## Appendix A. Proton diffusivity from rotating-disk currents at finite Schmidt number

### A.1 Model and data

A plane disk rotates at angular speed $\omega$ in a solution that does not rotate far from it, and H⁺ is reduced on its surface with one electron per ion. Two parameters are to be inferred from the dependence of the current density on $\omega$: the diffusivity $D$ of H⁺ and the rate constant $k_s$ of the surface reaction. The results hold under the following premises.

- The liquid is incompressible and Newtonian, with constant kinematic viscosity $\nu$, and the flow is steady and laminar. The disk is treated as unbounded and uniformly reactive.
- H⁺ is a minor species in a dilute supporting electrolyte that is in excess over it. It moves by convection and by diffusion with constant $D$, and migration is omitted. No homogeneous reaction produces or consumes it, and the hydrogen formed stays dissolved.
- The reduction is irreversible and of first order. It consumes $k_sc_0$ moles per unit area and time, where $c_0$ is the concentration at the surface. The potential difference across the interface is the same at every speed, so that $k_s$ is a constant.
- The Schmidt number $\mathrm{Sc}=\nu/D$ is large, in the sense that $\mathrm{Sc}^{-1/3}$ serves as an expansion parameter.

The coordinate $z$ points from the disk into the solution, and $\omega$ is in radians per second. The cathodic current density $j$ is counted positive, $F$ is the Faraday constant, and $c_b$ is the bulk concentration of H⁺.

The readings below were made for this exercise and are rounded as data are. The parameters inferred from them belong to the model solution.

| $i$ | $\omega_i$ (s⁻¹) | $j_i$ (A/m²) |
|---|---|---|
| 1 | 25 | 11.06 |
| 2 | 40 | 13.65 |
| 3 | 70 | 17.62 |
| 4 | 130 | 22.89 |
| 5 | 250 | 30.05 |
| 6 | 400 | 35.89 |

Separate readings, also made for the exercise, give $c_b$ = 1.00 mol/m³ and $\nu$ = 0.900 mm²/s.

Four kinds of error are specified, each by a relative standard deviation. Each current density has an error of its own, rounding included, with $\sigma$ = 0.3 %. All six share a calibration error of the electrode area and current scale, with $\sigma_A$ = 0.4 %. The concentration has $\sigma_c$ = 0.5 %, and the viscosity has $\sigma_\nu$ = 1.0 %. These errors are taken to be independent and Gaussian with zero mean, and the speeds are taken to be free of error.

### A.2 The flow near the disk

In cylindrical coordinates $(r,\varphi,z)$, von Kármán's similarity form of the velocity is

$$
v_r=r\omega\,U(\zeta),\qquad v_\varphi=r\omega\,V(\zeta),\qquad v_z=(\nu\omega)^{1/2}\,W(\zeta),\qquad \zeta=z\left(\frac{\omega}{\nu}\right)^{1/2}.
$$

With a pressure independent of $r$, the continuity equation and the radial and azimuthal Navier–Stokes equations become

$$
W'=-2U,\qquad U''=U^2-V^2+WU',\qquad V''=2UV+WV', \tag{A1}
$$

where a prime denotes $d/d\zeta$. No slip and no penetration require $U(0)=W(0)=0$ and $V(0)=1$, and $U$ and $V$ vanish as $\zeta\to\infty$. We take the solution with radial outflow, $U>0$ for $\zeta>0$, so that $W$ is negative and decreasing. The conditions at infinity fix the two wall gradients, pure numbers that enter here as given inputs: $a=U'(0)$ = 0.510233 and $b=V'(0)$ = −0.615922.

The higher derivatives at the wall follow from (A1). Setting $\zeta=0$ gives $U''(0)=-1$ and $V''(0)=0$. Differentiating the radial equation and using $W'=-2U$ gives

$$
U'''=-2VV'+WU'',
$$

so that $U'''(0)=-2b$. One more differentiation gives $U''''(0)=-2b^2$. The Taylor series of $U$ therefore begins

$$
U=a\zeta-\frac{\zeta^2}{2}-\frac{b\,\zeta^3}{3}-\frac{b^2\zeta^4}{12}+O(\zeta^5).
$$

Integrating once gives the axial velocity, and integrating again gives its primitive $\Phi$:

$$
W=-a\zeta^2+\frac{\zeta^3}{3}+\frac{b\,\zeta^4}{6}+\frac{b^2\zeta^5}{30}+O(\zeta^6), \tag{A2}
$$

$$
\Phi(\zeta)=\int_0^\zeta W\,d\zeta'=-\frac{a\zeta^3}{3}+\frac{\zeta^4}{12}+\frac{b\,\zeta^5}{30}+\frac{b^2\zeta^6}{180}+O(\zeta^7). \tag{A3}
$$

The cubic term of $W$ is opposite in sign to the quadratic wall term, so the inflow near the disk is weaker than the quadratic term alone would make it.

### A.3 The mass-transfer coefficient

Neither $v_z$ nor the boundary conditions on the concentration depend on $r$. The steady convective diffusion equation thus has a solution $c(z)$ that obeys $v_z\,dc/dz=D\,d^2c/dz^2$, or

$$
c''=\mathrm{Sc}\,W\,c'.
$$

A first integration gives $c'(\zeta)=c'(0)\exp(\mathrm{Sc}\,\Phi)$. A second, from the surface to the bulk, gives

$$
c_b-c_0=c'(0)\,J,\qquad J=\int_0^\infty e^{\mathrm{Sc}\,\Phi(\zeta)}\,d\zeta. \tag{A4}
$$

The mass-transfer coefficient $k$ is defined by writing the flux toward the disk as $D\,(dc/dz)_{z=0}=k\,(c_b-c_0)$. With (A4) this gives $k=D(\omega/\nu)^{1/2}/J$, and in dimensionless form

$$
\kappa\equiv\frac{k}{(\nu\omega)^{1/2}}=\frac{1}{\mathrm{Sc}\,J}. \tag{A5}
$$

The integral $J$ contains neither $\omega$ nor $k_s$. Hence $k$ is proportional to $\omega^{1/2}$ at every Schmidt number, and the same $k$ applies whether or not the surface is depleted.

### A.4 Expansion at large Schmidt number

Since $W$ is negative and decreasing, $\Phi$ lies below each of its tangents. The part of $J$ beyond a fixed $\zeta_1>0$ is therefore at most $e^{\mathrm{Sc}\,\Phi(\zeta_1)}/(\mathrm{Sc}\,|W(\zeta_1)|)$, which falls exponentially with Sc. By Laplace's method, the asymptotic expansion of $J$ then follows from the wall series (A3).

The substitution

$$
\zeta=\varepsilon s,\qquad \varepsilon=\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3}
$$

scales the leading term of the exponent to $-s^3$, so $\varepsilon$ is the thickness of the diffusion layer in units of $(\nu/\omega)^{1/2}$. The exponent becomes

$$
\mathrm{Sc}\,\Phi=-s^3+\varepsilon\,\frac{s^4}{4a}+\varepsilon^2\,\frac{b\,s^5}{10a}+\varepsilon^3\,\frac{b^2s^6}{60a}+O(\varepsilon^4).
$$

Keeping $e^{-s^3}$ as a weight and expanding the rest in $\varepsilon$ gives

$$
\begin{aligned}
e^{\mathrm{Sc}\,\Phi}=e^{-s^3}\Big[1&+\varepsilon\,\frac{s^4}{4a}+\varepsilon^2\Big(\frac{b\,s^5}{10a}+\frac{s^8}{32a^2}\Big)\\
&+\varepsilon^3\Big(\frac{b^2s^6}{60a}+\frac{b\,s^9}{40a^2}+\frac{s^{12}}{384a^3}\Big)+O(\varepsilon^4)\Big].
\end{aligned}
$$

Each term is integrated with

$$
\int_0^\infty s^n e^{-s^3}\,ds=\frac13\,\Gamma\!\left(\frac{n+1}{3}\right).
$$

The moment with $n=0$ is $\Gamma(4/3)$. Those with $n=4$, 5 and 8 are $\Gamma(5/3)/3$, $1/3$ and $2/3$. Those with $n=6$, 9 and 12 are $\Gamma(4/3)$ times $4/9$, $28/27$ and $280/81$. Collecting powers of Sc,

$$
J=\varepsilon\,\Gamma(4/3)\left[1+\beta_1\mathrm{Sc}^{-1/3}+\beta_2\mathrm{Sc}^{-2/3}+\beta_3\mathrm{Sc}^{-1}+O(\mathrm{Sc}^{-4/3})\right], \tag{A6}
$$

with

$$
\beta_1=\left(\frac3a\right)^{1/3}\frac{\Gamma(5/3)}{12a\,\Gamma(4/3)},\qquad
\beta_2=\left(\frac3a\right)^{2/3}\frac{1}{\Gamma(4/3)}\left(\frac{b}{30a}+\frac{1}{48a^2}\right),
$$

$$
\beta_3=\frac3a\left(\frac{b^2}{135a}+\frac{7b}{270a^2}+\frac{35}{3888a^3}\right).
$$

Inserting (A6) in (A5) and retaining two corrections gives the relation used for the inversion:

$$
\boxed{\;\frac{k}{(\nu\omega)^{1/2}}=\frac{K\,\mathrm{Sc}^{-2/3}}{1+\beta_1\mathrm{Sc}^{-1/3}+\beta_2\mathrm{Sc}^{-2/3}},\qquad K=\frac{(a/3)^{1/3}}{\Gamma(4/3)}\;} \tag{A7}
$$

The constants are $K$ = 0.62045, $\beta_1$ = 0.2980 and $\beta_2$ = 0.1451. The relative error of (A7) is $\beta_3/\mathrm{Sc}$ to leading order, with $\beta_3$ = 0.0702. Replacing the denominator by 1 gives the Levich equation, which corresponds to the quadratic term of (A2). Both $\beta_1$ and $\beta_2$ are positive, so (A7) lies below the Levich value at a given Sc.

### A.5 The fit to the currents

In the steady state the flux to the surface equals the rate of reaction:

$$
\frac{j}{F}=k\,(c_b-c_0)=k_sc_0.
$$

Eliminating $c_0$ gives the Koutecký–Levich relation $Fc_b/j=1/k_s+1/k$. With a reference speed $\omega_0$ = 100 s⁻¹ and the variable $t=(\omega_0/\omega)^{1/2}$, it is the straight line

$$
\frac1j=q+m\,t,\qquad q=\frac{1}{Fc_bk_s},\qquad m=\frac{1}{Fc_b\,\kappa\,(\nu\omega_0)^{1/2}}. \tag{A8}
$$

The intercept $q$ carries the kinetics, and the slope $m$ carries the transport.

To first order, the individual error of reading $i$ gives $1/j_i$ a standard deviation $\sigma/j_i$. Weighted least squares therefore minimises

$$
\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^{6}\rho_i^2,\qquad \rho_i=1-j_i\,(q+m\,t_i).
$$

The calibration error multiplies all readings by one factor and preserves the straight line, so it is left out of the weights and treated in Section A.7. Define the sums

$$
S_p=\sum_i j_i^2\,t_i^{\,p},\qquad T_p=\sum_i j_i\,t_i^{\,p},\qquad \Delta=S_0S_2-S_1^2.
$$

The conditions for a minimum are $S_0q+S_1m=T_0$ and $S_1q+S_2m=T_1$, with the solution

$$
q=\frac{S_2T_0-S_1T_1}{\Delta},\qquad m=\frac{S_0T_1-S_1T_0}{\Delta}. \tag{A9}
$$

By the Cauchy–Schwarz inequality, $\Delta$ is positive when at least two speeds differ.

The data give $S_0$ = 3334.16, $S_1$ = 2585.02 and $S_2$ = 2484.89 in A²/m⁴, and $T_0$ = 131.16 and $T_1$ = 121.789 in A/m². From these, $q$ = 69.2 cm²/A and $m$ = 418.1 cm²/A. The fitted currents and the residuals are as follows.

| $i$ | $t_i$ | fitted $j$ (A/m²) | $\rho_i$ (%) |
|---|---|---|---|
| 1 | 2.000 | 11.04 | -0.14 |
| 2 | 1.581 | 13.69 | 0.31 |
| 3 | 1.195 | 17.58 | -0.25 |
| 4 | 0.877 | 22.94 | 0.22 |
| 5 | 0.632 | 29.97 | -0.26 |
| 6 | 0.500 | 35.94 | 0.13 |

The minimum is $\chi^2$ = 3.5. For six readings and two parameters, $\chi^2$ has expectation 4 and standard deviation $\sqrt8$, and the value found lies within one standard deviation of the expectation. A fit that imposes complete depletion of the surface, $q=0$, has $m=T_1/S_2$ and $\chi^2$ = 3400, so the data require a finite $k_s$. The surface concentration follows from $c_0/c_b=qj$ and rises from 0.077 of the bulk value at the lowest speed to 0.25 at the highest.

### A.6 Inversion for the parameters

The intercept gives the rate constant directly:

$$
k_s=\frac{1}{Fc_b\,q}. \tag{A10}
$$

For the diffusivity, put $y=\mathrm{Sc}^{1/3}$. Equation (A7) then reads $K/\kappa=y^2+\beta_1y+\beta_2$, and (A8) expresses $K/\kappa$ through the data:

$$
y^2+\beta_1y+\beta_2=Q,\qquad Q\equiv K\,Fc_b\,(\nu\omega_0)^{1/2}\,m. \tag{A11}
$$

The left side increases monotonically from $\beta_2$ for $y>0$. For $Q>\beta_2$ there is thus a single positive root, and

$$
y=\sqrt{Q-\beta_2+\frac{\beta_1^2}{4}}-\frac{\beta_1}{2},\qquad D=\frac{\nu}{y^3}. \tag{A12}
$$

The fitted slope gives $Q$ = 23.746 and $y$ = 4.711. The inferred parameters are

- $\mathrm{Sc}$ = 104.6,
- $D$ = 8.61 × 10⁻⁹ m²/s,
- $k_s$ = 1.50 mm/s.

The expansion parameter is $\mathrm{Sc}^{-1/3}$ = 0.212, and the denominator of (A7) is $P=Q/y^2$ = 1.070.

The currents determine the two numbers $q$ and $m$. For any other pair $c_b$, $\nu$ with $Q>\beta_2$, equations (A10) and (A12) supply values of $k_s$ and $D$ that reproduce the same line. The concentration and the viscosity must therefore come from the separate readings, and their errors leave no trace in the residuals.

### A.7 Propagation of the errors

All errors are carried to first order. The expansion is made about error-free readings, for which the residuals vanish, and its coefficients are evaluated with the actual readings.

**From the readings to the line.** Let $j_i$ change to $j_i(1+e_i)$, and let the fitted parameters change by $\delta q$ and $\delta m$. The residuals become $\rho_i=-e_i-j_i(\delta q+t_i\,\delta m)$. Minimising the sum of their squares is the problem solved by (A9), with $-e_i$ in place of the 1 in each residual, so

$$
\delta q=-\frac1\Delta\sum_i j_i\,(S_2-S_1t_i)\,e_i,\qquad
\delta m=-\frac1\Delta\sum_i j_i\,(S_0t_i-S_1)\,e_i. \tag{A13}
$$

The $e_i$ are independent and have variance $\sigma^2$. The sum needed for the variance of $m$ is

$$
\sum_i j_i^2\,(S_0t_i-S_1)^2=S_0^2S_2-S_0S_1^2=S_0\Delta.
$$

The corresponding sums for the variance of $q$ and for the covariance are $S_2\Delta$ and $-S_1\Delta$. Hence

$$
\operatorname{var}q=\frac{\sigma^2S_2}{\Delta},\qquad
\operatorname{var}m=\frac{\sigma^2S_0}{\Delta},\qquad
\operatorname{cov}(q,m)=-\frac{\sigma^2S_1}{\Delta}. \tag{A14}
$$

The relative standard deviations are $\sigma_q$ = 1.71 % for the intercept and $\sigma_m$ = 0.327 % for the slope. Their correlation coefficient is $-S_1/(S_0S_2)^{1/2}$ = -0.90, negative because every $t_i$ is positive.

A common calibration error multiplies all currents by $1+e_A$. By (A9) it divides both $q$ and $m$ by that factor, and so adds $-e_A$ to the relative error of each.

**From the line to the parameters.** Differentiating (A11) gives $(2y+\beta_1)\,\delta y=\delta Q$. Since $\mathrm{Sc}=y^3$,

$$
\frac{\delta\,\mathrm{Sc}}{\mathrm{Sc}}=g\,\frac{\delta Q}{Q},\qquad
g=\frac{3Q}{y\,(2y+\beta_1)}=\frac32+\frac{3\,(\beta_1y+2\beta_2)}{2y\,(2y+\beta_1)}. \tag{A15}
$$

The amplification factor $g$ exceeds its Levich value $3/2$ at finite Sc and tends to it as $\mathrm{Sc}\to\infty$. Here $g$ = 1.555.

The quantity $Q$ is proportional to $m\,c_b\,\nu^{1/2}$, and $D=\nu/\mathrm{Sc}$. With $\delta q$ and $\delta m$ denoting the parts (A13) due to the individual errors,

$$
\frac{\delta D}{D}=-g\left(\frac{\delta m}{m}-e_A+\frac{\delta c_b}{c_b}\right)+\left(1-\frac g2\right)\frac{\delta\nu}{\nu}, \tag{A16}
$$

$$
\frac{\delta k_s}{k_s}=-\frac{\delta q}{q}+e_A-\frac{\delta c_b}{c_b}. \tag{A17}
$$

The viscosity enters $D$ twice, through $Q$ and through $D=\nu/\mathrm{Sc}$, and the two contributions partly cancel to leave the coefficient $1-g/2$ = 0.222. It does not enter $k_s$.

The terms within each of (A16) and (A17) are independent, so the relative variances are

$$
\sigma_D^2=g^2\left(\sigma_m^2+\sigma_A^2+\sigma_c^2\right)+\left(1-\frac g2\right)^2\sigma_\nu^2,\qquad
\sigma_k^2=\sigma_q^2+\sigma_A^2+\sigma_c^2. \tag{A18}
$$

| Source | Contribution to $\sigma_D$ (%) | Contribution to $\sigma_k$ (%) |
|---|---|---|
| Scatter of the currents | 0.51 | 1.71 |
| Calibration | 0.62 | 0.40 |
| Concentration | 0.78 | 0.50 |
| Viscosity | 0.22 | 0 |
| Sum in quadrature | 1.14 | 1.82 |

The standard uncertainties are thus 9.8 × 10⁻¹¹ m²/s for $D$ and 0.027 mm/s for $k_s$. The concentration makes the largest contribution for $D$, and the scatter of the currents makes the largest for $k_s$. Repeating the set of six readings $n$ times multiplies each $S_p$ by $n$ and divides the variances (A14) by $n$. The other contributions stay unchanged, and $\sigma_D$ approaches 1.02 % as $n$ grows.

The two parameters share the errors of the fit, the calibration and the concentration. Averaging the product of (A16) and (A17) gives

$$
\operatorname{cov}\left(\frac{\delta D}{D},\frac{\delta k_s}{k_s}\right)=g\left[\frac{\operatorname{cov}(q,m)}{q\,m}+\sigma_A^2+\sigma_c^2\right]. \tag{A19}
$$

The first term in the bracket is negative and the other two are positive. The resulting correlation coefficient of $D$ and $k_s$ is -0.07.

### A.8 Truncation error compared with the errors of the data

The order at which (A6) is cut changes the relation between $m$ and $D$ but leaves the line (A8) as it is. Every order therefore gives the same $\chi^2$ and the same $k_s$, and the quality of the fit cannot reveal a truncation error in $D$.

The Levich equation replaces (A11) by $y^2=Q$ and returns $D_L=\nu\,Q^{-3/2}$. Dividing by (A12) gives

$$
\frac{D_L}{D}=\left(\frac{y^2}{Q}\right)^{3/2}=P^{-3/2},\qquad P=1+\frac{\beta_1}{y}+\frac{\beta_2}{y^2}. \tag{A20}
$$

Since $P>1$, the Levich equation underestimates the diffusivity, here by 9.6 %.

The first term omitted from (A7) adds $\beta_3/y$ to the left side of (A11). At fixed $Q$ it shifts the root, to first order in that term, by $\delta y=-\beta_3/[y(2y+\beta_1)]$, and the diffusivity by

$$
\frac{\delta D}{D}=\frac{3\beta_3}{y^2\,(2y+\beta_1)}=\frac{g\,\beta_3}{y\,Q}. \tag{A21}
$$

This amounts to 0.098 %. Solving (A11) at each order in turn gives the following values.

| Corrections retained | $D$ (m²/s) | Departure from (A12) (%) |
|---|---|---|
| none (Levich) | 7.778 × 10⁻⁹ | -9.62 |
| $\beta_1$ | 8.525 × 10⁻⁹ | -0.94 |
| $\beta_1,\beta_2$ | 8.606 × 10⁻⁹ | 0 |
| $\beta_1,\beta_2,\beta_3$ | 8.614 × 10⁻⁹ | 0.10 |

The expansion of the exponential can be checked by integrating (A4) numerically with the polynomial (A3) over $0\le\zeta\le3/2$, at the end of which the integrand has fallen to 1 × 10⁻¹³. At the inferred Sc this gives $K\,\mathrm{Sc}\,J$ = 23.762. The series gives 23.746 with two corrections and 23.761 with three.

For these data the Levich value of $D$ is low by more than eight standard uncertainties. Retaining $\beta_1$ brings the departure below one standard uncertainty, and with $\beta_2$ retained the next term shifts $D$ by less than a tenth of one.

Equation (A20) also gives the Schmidt number at which the Levich error would equal a prescribed relative uncertainty $\sigma_D$. Setting $1-P^{-3/2}=\sigma_D$ and writing $\eta=(1-\sigma_D)^{-2/3}-1$ leads to $\eta y^2-\beta_1y-\beta_2=0$, whose positive root gives

$$
\mathrm{Sc}_*=\left(\frac{\beta_1+\sqrt{\beta_1^2+4\beta_2\eta}}{2\eta}\right)^3. \tag{A22}
$$

With the present $\sigma_D$ = 1.14 %, this is $\mathrm{Sc}_*$ = 6.1 × 10⁴. Because $P$ decreases monotonically with $y$, the Levich error in $D$ exceeds that uncertainty for Schmidt numbers below $\mathrm{Sc}_*$ within the range of (A7), including the value 104.6 inferred here.

The relative truncation error in $D$ is plotted in magnitude against Sc, starting just below the inferred value: for the Levich equation and for $\beta_1$ alone it is the departure from (A12), and with both corrections it is the estimate (A21). At large Sc the three errors fall as $\mathrm{Sc}^{-1/3}$, $\mathrm{Sc}^{-2/3}$ and $\mathrm{Sc}^{-1}$. The Levich curve reaches the uncertainty, held fixed at $\sigma_D$ = 1.14 %, only at $\mathrm{Sc}_*$, whereas both corrected curves lie below it over the whole range shown.

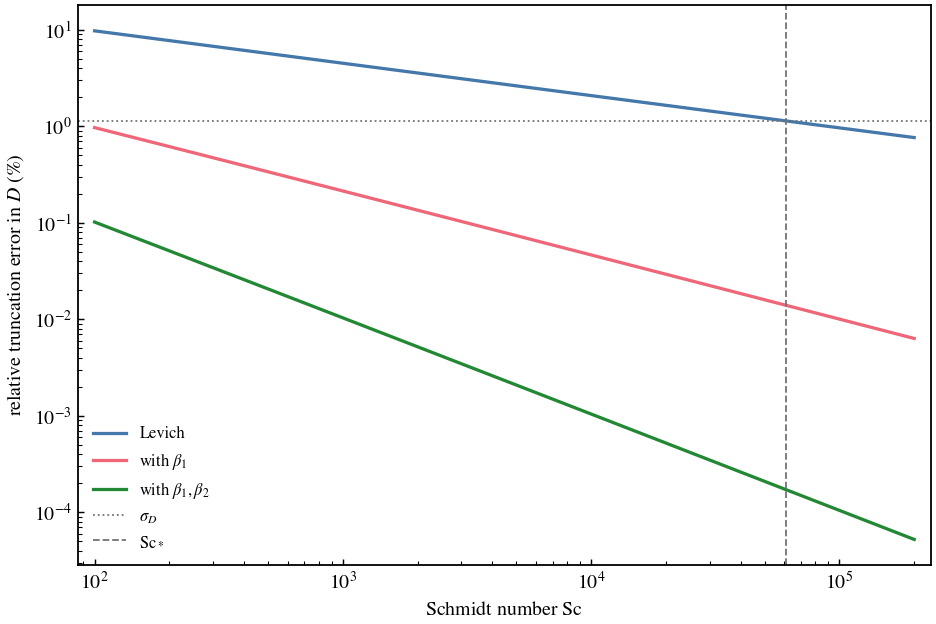

